## Appendix: Surface-potential decay of a corona-charged anodic Al₂O₃ film

### Problem

A model anodic Al₂O₃ film of thickness $L$ = 200 nm lies on grounded aluminium. Positive corona charge raises its free surface to $V_0$ = 20 V. The corona is switched off at $t=0$, and the surface is then left in open circuit. The surface potential falls to $V_0/2$ at $t_h$ = 20 s. The relative permittivity is assumed to be $\varepsilon_r$ = 9, and $\varepsilon=\varepsilon_r\varepsilon_0$.

For parts (a) to (c), the whole corona charge enters the film at $t=0$ and drifts with constant mobility $\mu$. Trapping, diffusion and other carriers are left out, and the metal absorbs each carrier that reaches it.

(a) Find $\mu$.

(b) Find the surface potential at $t_1$ = 5 s and at $t_2$ = 80 s.

(c) An identical film starts at $V_0'$ = 10 V. Find its half-value time and its potential at $t_2$.

(d) Suppose instead that the charge stays on the surface and is neutralised by an ohmic conductivity $\sigma$ of the film. Find the $\sigma$ that gives the same $t_h$ for the first film, and repeat the predictions for $t_2$ and for the second film.

### Solution

**Field equation.** Let $x$ run from the free surface ($x=0$) to the metal ($x=L$), with $E$ counted positive along $+x$. The surface potential relative to the metal is $V=\int_0^L E\,dx$. The field outside the free surface is taken as zero.

Gauss's law gives $\rho=\varepsilon\,\partial E/\partial x$, and the drift current density is $j=\rho\mu E$. By charge conservation, the total current density $\varepsilon\,\partial E/\partial t+j$ does not depend on $x$. In open circuit it is zero, so

$$\frac{\partial E}{\partial t}+\mu E\,\frac{\partial E}{\partial x}=0 .$$

A carrier moving at $dx/dt=\mu E$ therefore keeps the field it had at the start.

**Field profile.** At $t=0$ the injected charge is a thin sheet just inside the surface. The field is zero behind the sheet and $E_0=V_0/L$ in front of it, and it takes all values between these within the sheet. A carrier that starts with field $E$ is at $x=\mu Et$ at time $t$. Hence

$$E(x,t)=\begin{cases}x/(\mu t), & 0\le x\le \mu E_0t\\ E_0, & \mu E_0t\le x\le L\end{cases}$$

until the leading carriers reach the metal at the transit time

$$t_T=\frac{L}{\mu E_0}=\frac{L^2}{\mu V_0}.$$

**Potential up to the transit time.** Integrating the two parts of the profile gives

$$V=\frac{\mu E_0^2t}{2}+E_0\,(L-\mu E_0t)=V_0\left(1-\frac{t}{2t_T}\right),\qquad t\le t_T .$$

At $t_T$ the potential is $V_0/2$, although no charge has yet left the film: the charge is then spread evenly over the thickness, and its mean distance from the metal has fallen from $L$ to $L/2$.

**Potential after the transit time.** The profile $E=x/(\mu t)$ now fills the film, so

$$V=\int_0^L\frac{x}{\mu t}\,dx=\frac{L^2}{2\mu t},\qquad t\ge t_T .$$

The initial potential has dropped out.

**(a) Mobility.** The half-value time is the transit time, $t_h=t_T$. Therefore

$\mu=L^2/(V_0t_h)$ = (200 nm)² / (20 V × 20 s) = 1.00 × 10⁻¹² cm²/(V s).

**(b) Potentials.** Since $t_1<t_T$, the linear law applies:

$V(t_1)$ = 20 V × [1 − 5 s / (2 × 20 s)] = 17.5 V.

Since $t_2>t_T$, the second law applies:

$V(t_2)=L^2/(2\mu t_2)$ = (200 nm)² / (2 × 1.00 × 10⁻¹² cm²/(V s) × 80 s) = 2.50 V.

**(c) Second film.** Its transit time, and so its half-value time, is

$t_T'=L^2/(\mu V_0')$ = 40.0 s.

Since $t_2>t_T'$, its potential at $t_2$ is also 2.50 V. The two decay curves coincide from $t_T'$ onward.

**(d) Ohmic neutralisation.** The film holds no space charge, so $E=V/L$ is uniform. With $j=\sigma E$, zero total current gives $\varepsilon\,dE/dt+\sigma E=0$, and

$$V=V_0\,e^{-\sigma t/\varepsilon}.$$

Setting $V=V_0/2$ at $t_h$ gives

$\sigma=\varepsilon\ln 2/t_h$ = 9 × 8.85 × 10⁻¹² F/m × ln 2 / (20 s) = 2.76 × 10⁻¹² S/m.

The half-value time does not depend on the initial potential. The predictions compare as follows.

| Initial potential (V) | Injection: half-value time (s) | Injection: $V(t_2)$ (V) | Ohmic: half-value time (s) | Ohmic: $V(t_2)$ (V) |
|---|---|---|---|---|
| 20 | 20.0 | 2.50 | 20.0 | 1.25 |
| 10 | 40.0 | 2.50 | 20.0 | 0.625 |

The second film thus separates the two models, which agree on the half-value time of the first. Thickness separates them too: at fixed $V_0$, $\mu$, $\sigma$ and $\varepsilon$, doubling $L$ makes the injection half-value time four times as long and leaves the ohmic one unchanged.

The plot below shows the surface potential of both films in the two models, with $L$ = 200 nm and the values of $\mu$ and $\sigma$ found above. The injection curves merge at $t_T'$ = 40.0 s, whereas the ohmic curve of the second film stays at half the height of that of the first. For the first film, the two models cross at $t_h$ = 20 s.

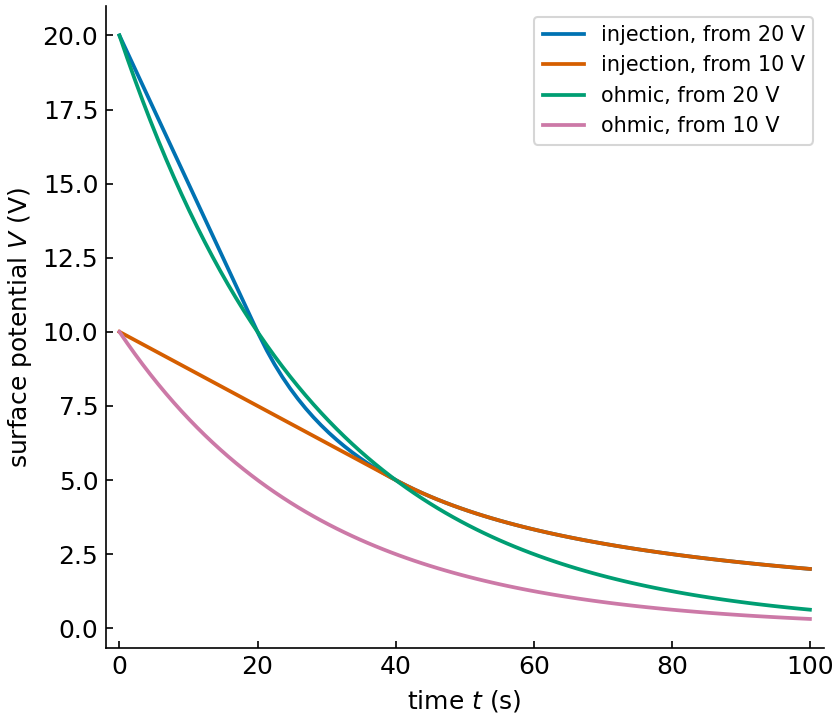

